SOLUTION KEY: Capacitance of a crowded defect layer at a blocking metal contact

QUESTION

A model memory oxide contains doubly charged oxygen vacancies (charge +ze) and doubly charged oxygen interstitials (charge −ze), with z = 2. Both are mobile. The crystal is divided into cells of volume a³, and a cell holds one vacancy, one interstitial or neither. Deep in the film each species has the concentration c₀. A flat metal contact blocks both species.

(a) Derive the differential capacitance of the defect layer by two different methods.
(b) Show that its curve against voltage changes from camel to bell shape at 2c₀a³ = 1/3, and find the limit at large voltage.
(c) Evaluate the capacitance peak for the film specified in part C.
(d) State what each route assumes.

CONVENTIONS

x is the distance from the contact into the film. φ(x) is the electrostatic potential relative to the bulk, so φ(0) = V and φ → 0 deep in the film. σ is the charge per area on the metal, and C = dσ/dV is the differential capacitance per area. k is the Boltzmann constant, e the elementary charge and ε the permittivity of the oxide, a constant that includes ε₀. Primes denote d/dx. Further,

y(x) = zeφ(x)/kT, u = zeV/kT,
γ = 2c₀a³, with 0 < γ < 1,
S(y) = γ(cosh y − 1) = 2γ sinh²(y/2), s = S(u),
λ_D = √[εkT/(2z²e²c₀)], C_D = ε/λ_D.

γ is the fraction of cells occupied in the bulk. The film is thick enough to be treated as a half-space, and the contact adds no further layer in series.

RESULT TO BE SHOWN

C = C_D · cosh(u/2) · √[s/ln(1+s)] / (1+s) (1)

At u = 0 the right-hand side is understood as its limit.

ROUTE A: CHEMICAL POTENTIALS AND THE POISSON EQUATION

A1. Occupation of the cells [3 marks]

Take a thin slab of N cells at potential φ, with N₊ vacancies, N₋ interstitials and N₀ = N − N₊ − N₋ empty cells. The number of arrangements is N!/(N₊! N₋! N₀!). With θ₊ = N₊/N and θ₋ = N₋/N, Stirling's formula gives the free energy of mixing per cell

f = kT [θ₊ ln θ₊ + θ₋ ln θ₋ + (1−θ₊−θ₋) ln(1−θ₊−θ₋)].

Differentiation with respect to θ₊ and θ₋ and addition of the electrostatic energy gives the electrochemical potentials, up to constants:

μ₊ = kT ln[θ₊/(1−θ₊−θ₋)] + zeφ,
μ₋ = kT ln[θ₋/(1−θ₊−θ₋)] − zeφ.

In equilibrium each is uniform. In the bulk θ₊ = θ₋ = γ/2 and φ = 0. Hence

θ₊/(1−θ₊−θ₋) = κe^(−y), θ₋/(1−θ₊−θ₋) = κe^(y), κ = γ/[2(1−γ)].

Adding the two equations gives 1−θ₊−θ₋ = 1/(1 + 2κ cosh y) = (1−γ)/(1+S). Therefore

θ₊ = (γ/2)e^(−y)/(1+S), θ₋ = (γ/2)e^(y)/(1+S). (2)

For y → −∞ the denominator tends to (γ/2)e^(−y), so θ₊ → 1. The vacancy concentration at a strongly negative contact therefore approaches 1/a³, the limit set by the cell density.

A2. Poisson equation [2 marks]

The charge density follows from (2):

ρ = (ze/a³)(θ₊ − θ₋) = −2zec₀ sinh y/(1+S). (3)

Inserting it into εφ″ = −ρ and multiplying by ze/(εkT) gives

y″ = (1/λ_D²) sinh y/(1+S).

A3. First integral [2 marks]

Multiply by y′. On the left stands the derivative of (y′)²/2. On the right, dS/dy = γ sinh y, so sinh y/(1+S) is the y-derivative of ln(1+S)/γ. Both y and y′ vanish in the bulk, which fixes the constant of integration at zero:

(y′)² = (2/γ) ln(1+S)/λ_D². (4)

The right side is positive for y ≠ 0. Thus y′ does not change sign on the way from the contact to the bulk, and |y| falls steadily.

A4. Charge on the metal [2 marks]

Gauss's law at the contact reads σ = −εφ′(0). Since y′(0) has the sign opposite to u, equation (4) gives

σ = sgn(u) · C_D (kT/ze) · √[(2/γ) ln(1+s)]. (5)

A5. Differentiation [2 marks]

Because dV = (kT/ze) du, for u > 0

C = C_D · d/du √[(2/γ) ln(1+s)]
= C_D · √(2/γ) · γ sinh u / [2(1+s)√ln(1+s)]
= C_D · √(γ/2) · sinh u / [(1+s)√ln(1+s)]. (6)

With sinh u = 2 sinh(u/2) cosh(u/2) and √s = √(2γ) sinh(u/2),

√(γ/2) · sinh u = √s · cosh(u/2).

This turns (6) into (1). As σ is odd in V, C is even, and (1) holds for both signs of V.

ROUTE B: CELL PARTITION FUNCTION AND A MINIMUM PRINCIPLE

This route obtains the charge from the minimum value of a functional. It integrates no Poisson equation.

B1. Statistics of one cell [3 marks]

Let each cell exchange defects with the bulk, which acts as a reservoir. The three states of a cell have the weights 1, ζe^(−y) and ζe^(y). The two activities are equal because the bulk, where y = 0, is neutral. The partition function of a cell is

Ξ(φ) = 1 + 2ζ cosh y.

The bulk occupation 2ζ/(1+2ζ) = γ requires ζ = γ/[2(1−γ)]. Define the excess pressure of the defect gas by

Π(φ) = (kT/a³) ln[Ξ(φ)/Ξ(0)] = (kT/a³) ln(1+S). (7)

Differentiating the weights with respect to φ brings down −charge/kT, so the mean charge density is

ρ = −dΠ/dφ. (8)

A second differentiation gives d²Π/dφ² = (variance of the charge of a cell)/(kT a³), which is positive. Thus Π is convex, with its minimum Π = 0 at φ = 0.

B2. The functional and its slope [3 marks]

For potentials with φ(0) = V that vanish in the bulk, consider

J[φ] = ∫₀^∞ [(ε/2)(φ′)² + Π(φ)] dx. (9)

Integration by parts gives the first variation

δJ = ∫₀^∞ [−εφ″ + dΠ/dφ] δφ dx − εφ′(0) δφ(0).

At fixed V the last term is absent. By (8), J is then stationary when εφ″ = −ρ, which is Gauss's law in the film. J is strictly convex, so it has at most one stationary potential, and that potential is the minimum. Let J*(V) be the minimum value. When V is changed, the integral in δJ vanishes at the minimum and the boundary term remains:

dJ*/dV = −εφ′(0) = σ. (10)

B3. The minimum value without a second-order equation [3 marks]

Take V > 0 and complete the square:

(ε/2)(φ′)² + Π = ½[√ε φ′ + √(2Π)]² − √(2εΠ) φ′.

The square is not negative. Integrating the last term over x, with φ running from V to 0, gives

J[φ] ≥ ∫₀^V √(2εΠ(φ)) dφ. (11)

Equality requires φ′ = −√(2Π/ε). This first-order equation has a solution that starts at V and decays to zero: near φ = 0, Π is proportional to φ², so the decay there is exponential. The bound is therefore reached, and J*(V) equals the right side of (11).

B4. Charge and capacitance [2 marks]

Equations (10) and (11) give σ = √(2εΠ(V)), or

σ² = 2εΠ(V). (12)

The electrostatic stress σ²/(2ε) at the contact balances the excess pressure of the defects. Differentiating (12) with respect to V gives

C = (ε/σ) dΠ/dV. (13)

From (7), dΠ/dV = 2zec₀ sinh u/(1+s), and from (12), σ = √[2εkT ln(1+s)/a³]. Division by C_D = ε/λ_D leaves

C/C_D = 2zec₀λ_D √[a³/(2εkT)] · sinh u / [(1+s)√ln(1+s)].

Inserting λ_D reduces the prefactor to √(c₀a³) = √(γ/2). With √(γ/2) sinh u = √s cosh(u/2) for u > 0, this is (1). Ξ is even in φ, so reversing V reverses σ and leaves C unchanged.

PART C: SHAPE OF THE CURVE

C1. Near zero voltage [2 marks]

For small u,

cosh(u/2) = 1 + u²/8 + …,
√[s/ln(1+s)] = 1 + s/4 + …,
1/(1+s) = 1 − s + …,
s = γu²/2 + ….

Multiplication gives

C/C_D = 1 + u²/8 − 3s/4 + … = 1 + (1 − 3γ)u²/8 + …. (14)

The point u = 0 is a minimum for γ < 1/3 and a maximum for γ > 1/3.

C2. The whole curve [4 marks]

The expansion settles neither the case γ = 1/3 nor the number of peaks. Write L = ln(1+s) and use cosh²(u/2) = 1 + s/(2γ). Then

(C/C_D)² = [1 + s/(2γ)] s / [(1+s)² L].

For s > 0 its logarithmic derivative is

d ln(C²)/ds = [s + (s−1)L] · [H(s) − 2γ] / [s(1+s)L(2γ+s)], (15)

H(s) = s(2L − s)/[s + (s−1)L]. (16)

The factor s + (s−1)L is positive. This is plain for s ≥ 1, and for 0 < s < 1 it follows from L < s. The sign of the slope is therefore that of H(s) − 2γ. Differentiation of (16) gives

dH/ds = L(2s − s² − 2L)/[s + (s−1)L]².

Here L > s − s²/2 for s > 0, since both sides vanish at s = 0 and the difference of their slopes is s²/(1+s) > 0. So H decreases throughout. It starts from 2/3 at s → 0 and becomes negative at large s, where s exceeds 2L.

• γ < 1/3: H crosses 2γ once. As s grows with |u|, C rises from C_D to one peak on each side of zero and then falls. This is the camel shape.
• γ ≥ 1/3: H stays below 2γ. C falls steadily on both sides of zero. This is the bell shape, and it includes γ = 1/3.

C/C_D from (1) is plotted against u, with γ held at 1/10, 1/3 and 4/5. The curve for γ = 1/10 has a minimum at u = 0 between two peaks, while the other two have a single maximum there. At γ = 1/3, the border between the shapes, the top of the bell is noticeably flatter than at γ = 4/5.

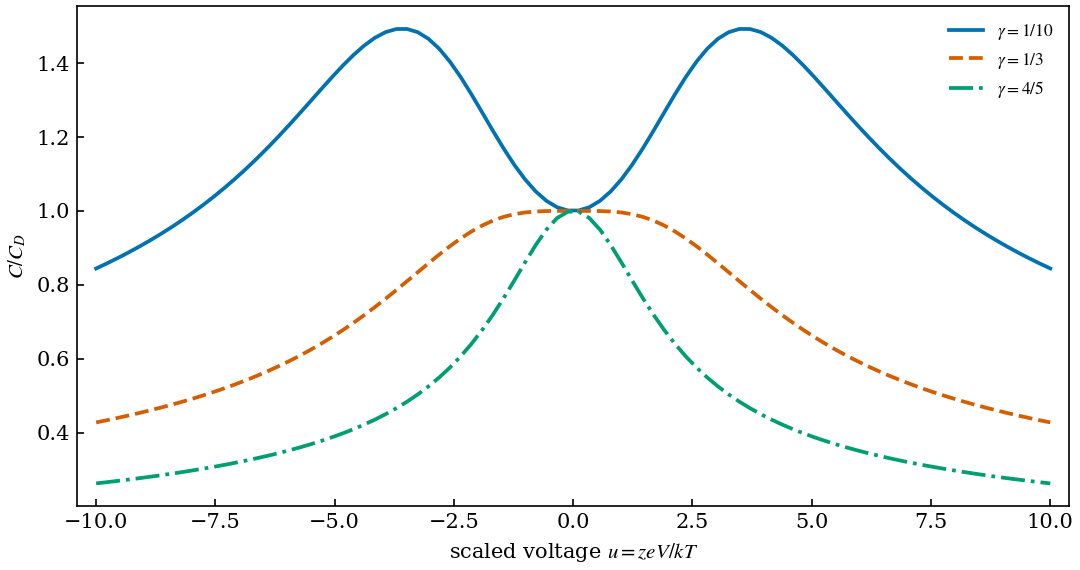

Values of C/C_D from (1) at |u| = 1, 2, 4 and 8:

γ = 1/10: 1.08, 1.29, 1.48, 0.993
γ = 1/3: 0.996, 0.954, 0.755, 0.491
γ = 4/5: 0.863, 0.662, 0.445, 0.297

C3. Large voltage [2 marks]

For |u| → ∞, s tends to (γ/2)e^|u|, cosh(u/2) to e^(|u|/2)/2 and ln(1+s) to |u| + ln(γ/2). Hence

C/C_D → 1/√{2γ[|u| + ln(γ/2)]} → 1/√(2γ|u|). (17)

Inserting the definitions turns the last form into C = ε/d with d = √[2εa³|V|/(ze)]. The bulk concentration c₀ has cancelled. This d is the thickness of a layer with every cell filled by the same species that takes up the voltage |V|, because its charge density ze/a³ gives |V| = zed²/(2εa³).

C4. Dilute limit [1 mark]

At fixed u, γ → 0 makes s → 0, and (1) becomes C = C_D cosh(u/2), the Gouy–Chapman form.

C5. Numerical answer [3 marks]

The film is at T = 600 K. Its assumed model parameters are a cell edge a = 0.5 nm, a concentration c₀ = 4 × 10²⁰ cm⁻³ and a relative permittivity of 400. They give

γ = 0.100,
λ_D = 0.598 nm, which exceeds the cell edge,
C_D = 5.93 F/m².

As γ < 1/3, the curve is a camel. Solving H(s) = 2γ gives s = 1.71 at the peaks. From sinh²(u/2) = s/(2γ) follows |u| = 3.59, so the peaks lie at

V = ±92.8 mV, with C = 8.85 F/m² = 1.49 C_D.

At the peak on the negative side, equation (2) gives a vacancy occupation θ₊ = 0.668 in the cells at the contact. These numbers belong to the model film.

PART D: WHAT EACH ROUTE ASSUMES [4 marks]

Both routes assume:
• a planar, blocking contact on a half-space, in equilibrium;
• a constant permittivity and a smooth mean potential, through which alone the defects interact, apart from the exclusion of double occupation;
• opposite charges of equal size, cells of one common volume for both species, and mobility of both species.

If the interstitials were frozen in place, the equation for θ₋ in A1 and the weight ζe^(y) in B1 would be lost. Neither derivation would then lead to (1).

Route A assumes in addition:
• slabs thin enough to have one potential, yet with enough cells for Stirling's formula;
• a uniform electrochemical potential for each species;
• a twice differentiable potential, since the Poisson equation is integrated point by point.

Route B assumes in addition:
• statistically independent cells in a given mean potential, each exchanging defects with the bulk reservoir;
• a charge density that derives from a convex function Π(φ), which (7) and (8) supply here;
• trial potentials for which J is finite and the boundary term in the bulk vanishes.

Route A thus reaches σ through the slope of the potential profile, and route B through the voltage derivative of a minimum value. Both lead to (1).